PROBLEM

Cobalt is deposited from Co₂(CO)₈ vapour on a wafer that exposes copper lines and low-k oxide. The wafer is at T = 450 K. Find the gas compositions at which cobalt nucleates detectably on the copper but not on the oxide.

Model. Cobalt nucleates as spherical caps on flat, rigid substrates. Its interface energies are isotropic; strain and line tension are left out. The gas is ideal and has the same composition over both surfaces. Cobalt forms and dissolves by

Co₂(CO)₈(g) ⇌ 2 Co(s) + 8 CO(g).

The carbonyl partial pressure is held fixed, and CO is added to set the driving force. The chemical potential of bulk cobalt is taken as independent of gas pressure. The steady nucleation rate per unit area is J = J₀ exp(−ΔG*/kT), where ΔG* is the free-energy barrier and J₀ does not depend on the supersaturation.

Data. The parameters marked "assumed" define the model, and the results are those of the model.

Cobalt–gas interface energy: γ = 0.6 J m⁻² (assumed)
Volume per cobalt atom: v = 0.011 nm³ (assumed)
Contact angle on copper, measured through the cobalt: θ_Cu = 40° (assumed)
Contact angle on clean oxide: θ_ox = 110° (assumed)
Prefactor on both surfaces: J₀ = 10²⁰ cm⁻² s⁻¹ (assumed)
Detectable nucleation rate: Jc = 10⁶ cm⁻² s⁻¹
CO pressure at which bulk cobalt is in equilibrium with the gas, at the fixed carbonyl pressure: p_eq = 10⁶ Pa (assumed)

(a) Derive the threshold supersaturation Sc and evaluate it for both surfaces.

(b) Convert the two thresholds into a window of CO pressure.

(c) A fraction x = 10⁻⁴ of the oxide area (assumed) now consists of defect patches with contact angle θ_d = 70° (assumed). Each patch is wide enough to hold the whole base of a critical cap, and J₀ applies per unit patch area. Find the new lower limit of the CO pressure.

(d) The process runs for t = 20 s at a CO pressure of 4 × 10⁵ Pa. How many nuclei are expected on A = 1 cm² of this defective oxide? Which CO pressure reduces the expected number to one?

SOLUTION

(a) Threshold supersaturation

Driving force. Let Δμ be the free energy released per cobalt atom transferred from the gas to bulk cobalt. One formula unit of carbonyl supplies two atoms, so

Δμ = ½[μ(Co₂(CO)₈) − 8 μ(CO)] − μ(Co, bulk).

The supersaturation S is defined by Δμ = kT ln S. Cobalt can grow when S > 1.

Shape of the nucleus. Let R be the radius of curvature of the cap and write c = cos θ. Slicing the cap parallel to its base gives the volume

V = ∫ π(R² − z²) dz, from z = Rc to z = R,
V = (πR³/3)(2 − 3c + c³).

Since 2 − 3c + c³ = (2 + c)(1 − c)², this is

V = (4πR³/3) f(θ), with f(θ) = (2 + cos θ)(1 − cos θ)²/4.

The curved area is 2πR²(1 − c) and the base area is πR²(1 − c²). Forming the base replaces substrate–gas interface by substrate–cobalt interface. By Young's equation, γ(substrate–gas) − γ(substrate–cobalt) = γc, so this replacement costs −γc per unit area. The total interface energy is therefore

γπR²[2(1 − c) − c(1 − c²)] = γπR²(2 − 3c + c³) = 4πR²γ f(θ).

Volume and interface energy carry the same factor f, and the free energy of the cap is

ΔG(R) = f(θ)[4πR²γ − (4πR³/3)(kT ln S)/v].

Barrier. Setting dΔG/dR = 0 gives the critical radius

R* = 2γv/(kT ln S).

There the second derivative is −8πγf, which is negative, so R* is a maximum. Substitution gives

ΔG* = 16πγ³v² f(θ)/[3(kT ln S)²].

Threshold. Setting J = Jc requires ΔG*/kT = ln(J₀/Jc). With the dimensionless group

B = 16πγ³v²/[3(kT)³],

the result for J₀ > Jc and S > 1 is

ln Sc = [B f(θ)/ln(J₀/Jc)]^(1/2).

With equal prefactors, the logarithms of the two thresholds are in the ratio of √f:

ln S_ox/ln S_Cu = (f_ox/f_Cu)^(1/2).

The thresholds themselves are then related by a power, S_ox = S_Cu^√(f_ox/f_Cu).

Numbers.

kT = 6.213 × 10⁻²¹ J

In B, the product γ³v² has the unit (J m⁻²)³(m³)² = J³, which cancels that of (kT)³:

B = 1826
ln(J₀/Jc) = 32.24

Copper:
f_Cu = 0.03785
ln S_Cu = (1826 × 0.03785/32.24)^(1/2) = 1.46
S_Cu = 4.32

Clean oxide:
f_ox = 0.7465
ln S_ox = (1826 × 0.7465/32.24)^(1/2) = 6.50
S_ox = 667

The ratio of the logarithms is 4.44. The window for selective deposition is

4.32 < S < 667.

Below it neither surface reaches Jc; above it both surfaces exceed Jc.

Size of the critical nucleus. The number of atoms in the critical cap is n* = V(R*)/v. Because n*kT ln S = 2ΔG*, its value at threshold is

n* = 2 ln(J₀/Jc)/ln Sc.

On copper R* = 1.45 nm and n* = 44. On clean oxide R* = 0.327 nm and n* = 9.9. The model applies the bulk driving force and the macroscopic interface energy to clusters of these sizes.

(b) Window of CO pressure

For an ideal gas, μ(CO) contains the term kT ln p_CO. At p_CO = p_eq the driving force is zero. Subtracting this equilibrium condition from Δμ, with the carbonyl pressure unchanged, leaves

Δμ = −½ × 8 kT ln(p_CO/p_eq) = 4kT ln(p_eq/p_CO).

Hence

S = (p_eq/p_CO)⁴ and p_CO = p_eq exp(−ln S/4).

Adding CO lowers the supersaturation, so the copper threshold sets the upper pressure limit and the oxide threshold sets the lower one:

Copper: p_CO = 10⁶ Pa × exp(−1.46/4) = 6.93 × 10⁵ Pa
Clean oxide: p_CO = 10⁶ Pa × exp(−6.50/4) = 1.97 × 10⁵ Pa

The window is 1.97 × 10⁵ Pa < p_CO < 6.93 × 10⁵ Pa. The fourth power compresses it: the limits of S differ by a factor of 154, whereas the limits of p_CO differ by a factor of 3.52.

(c) Oxide with defect patches

Averaged over the whole oxide area, the nucleation rate is the sum of a clean and a defect contribution:

J = (1 − x)J₀ exp[−B f_ox/(ln S)²] + xJ₀ exp[−B f_d/(ln S)²].

First keep the defect term. Its prefactor is xJ₀, so the condition J = Jc gives

ln S_d = [B f_d/ln(xJ₀/Jc)]^(1/2).

The prefactors of copper and defective oxide differ, so the ratio of √f alone no longer relates their thresholds.

f_d = 0.2535
ln(xJ₀/Jc) = 23.03
ln S_d = (1826 × 0.2535/23.03)^(1/2) = 4.48
S_d = 88.5
p_CO = 10⁶ Pa × exp(−4.48/4) = 3.26 × 10⁵ Pa

Check of the omitted term: solving J = Jc numerically with both contributions gives ln S = 4.48, in agreement with ln S_d.

The window shrinks to

3.26 × 10⁵ Pa < p_CO < 6.93 × 10⁵ Pa.

The patches cover a small fraction of the area, but this fraction enters the threshold through a logarithm, while the lower contact angle reduces the barrier in the exponent.

The CO pressure at which the nucleation rate equals Jc is plotted against the choice of Jc for copper, clean oxide and oxide with a defect fraction x = 10⁻⁴, at T = 450 K and fixed carbonyl pressure; for the defective oxide only the defect term is kept. The selective window lies between the copper curve and the curve of the oxide in question, and the defects narrow it from below over the whole range shown. A stricter limit, that is a smaller Jc, moves all three thresholds to higher CO pressure.

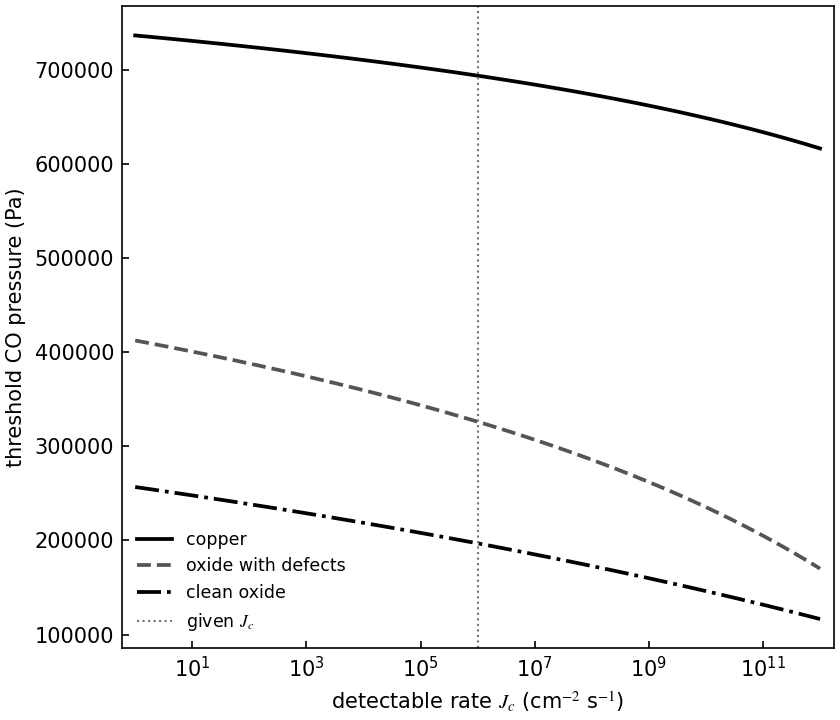

(d) Nuclei on the oxide during the process

At p_CO = 4 × 10⁵ Pa,

ln S = 4 ln[(10⁶ Pa)/(4 × 10⁵ Pa)] = 3.67.

The two contributions to the rate on the oxide are

Defect patches: xJ₀ exp[−B f_d/(ln S)²] = 10.9 cm⁻² s⁻¹
Clean area: (1 − x)J₀ exp[−B f_ox/(ln S)²] = 8.53 × 10⁻²⁵ cm⁻² s⁻¹

For a constant rate and an oxide whose free area is not yet reduced by growing nuclei, the expected number is

N = J A t = 10.9 cm⁻² s⁻¹ × 1 cm² × 20 s = 217.

Thus the process lies inside the window of part (c), yet nuclei are expected on the oxide. The window guarantees a rate below Jc; it does not guarantee an oxide free of nuclei.

For one expected nucleus, the admissible rate is 1/(At) instead of Jc. With the defect term,

xJ₀At exp[−B f_d/(ln S₁)²] = 1,

and therefore

ln S₁ = [B f_d/ln(xJ₀At)]^(1/2).

The argument of the logarithm is dimensionless, since J₀ has the unit cm⁻² s⁻¹ and At has the unit cm² s.

ln(xJ₀At) = 39.84
ln S₁ = (1826 × 0.2535/39.84)^(1/2) = 3.41
p₁ = 10⁶ Pa × exp(−3.41/4) = 4.26 × 10⁵ Pa

Solving N = 1 numerically with both contributions gives 4.26 × 10⁵ Pa, which confirms the result.

Raising p_CO lowers S and with it the expected number. An expected number below one on the oxide and a detectable rate on copper are therefore obtained together for

4.26 × 10⁵ Pa < p_CO < 6.93 × 10⁵ Pa.

ANSWERS

(a) ln Sc = {16πγ³v² f(θ)/[3(kT)³ ln(J₀/Jc)]}^(1/2); S_Cu = 4.32 and S_ox = 667.
(b) 1.97 × 10⁵ Pa < p_CO < 6.93 × 10⁵ Pa for clean oxide.
(c) The lower limit rises to 3.26 × 10⁵ Pa.
(d) 217 nuclei are expected at 4 × 10⁵ Pa, and one at 4.26 × 10⁵ Pa.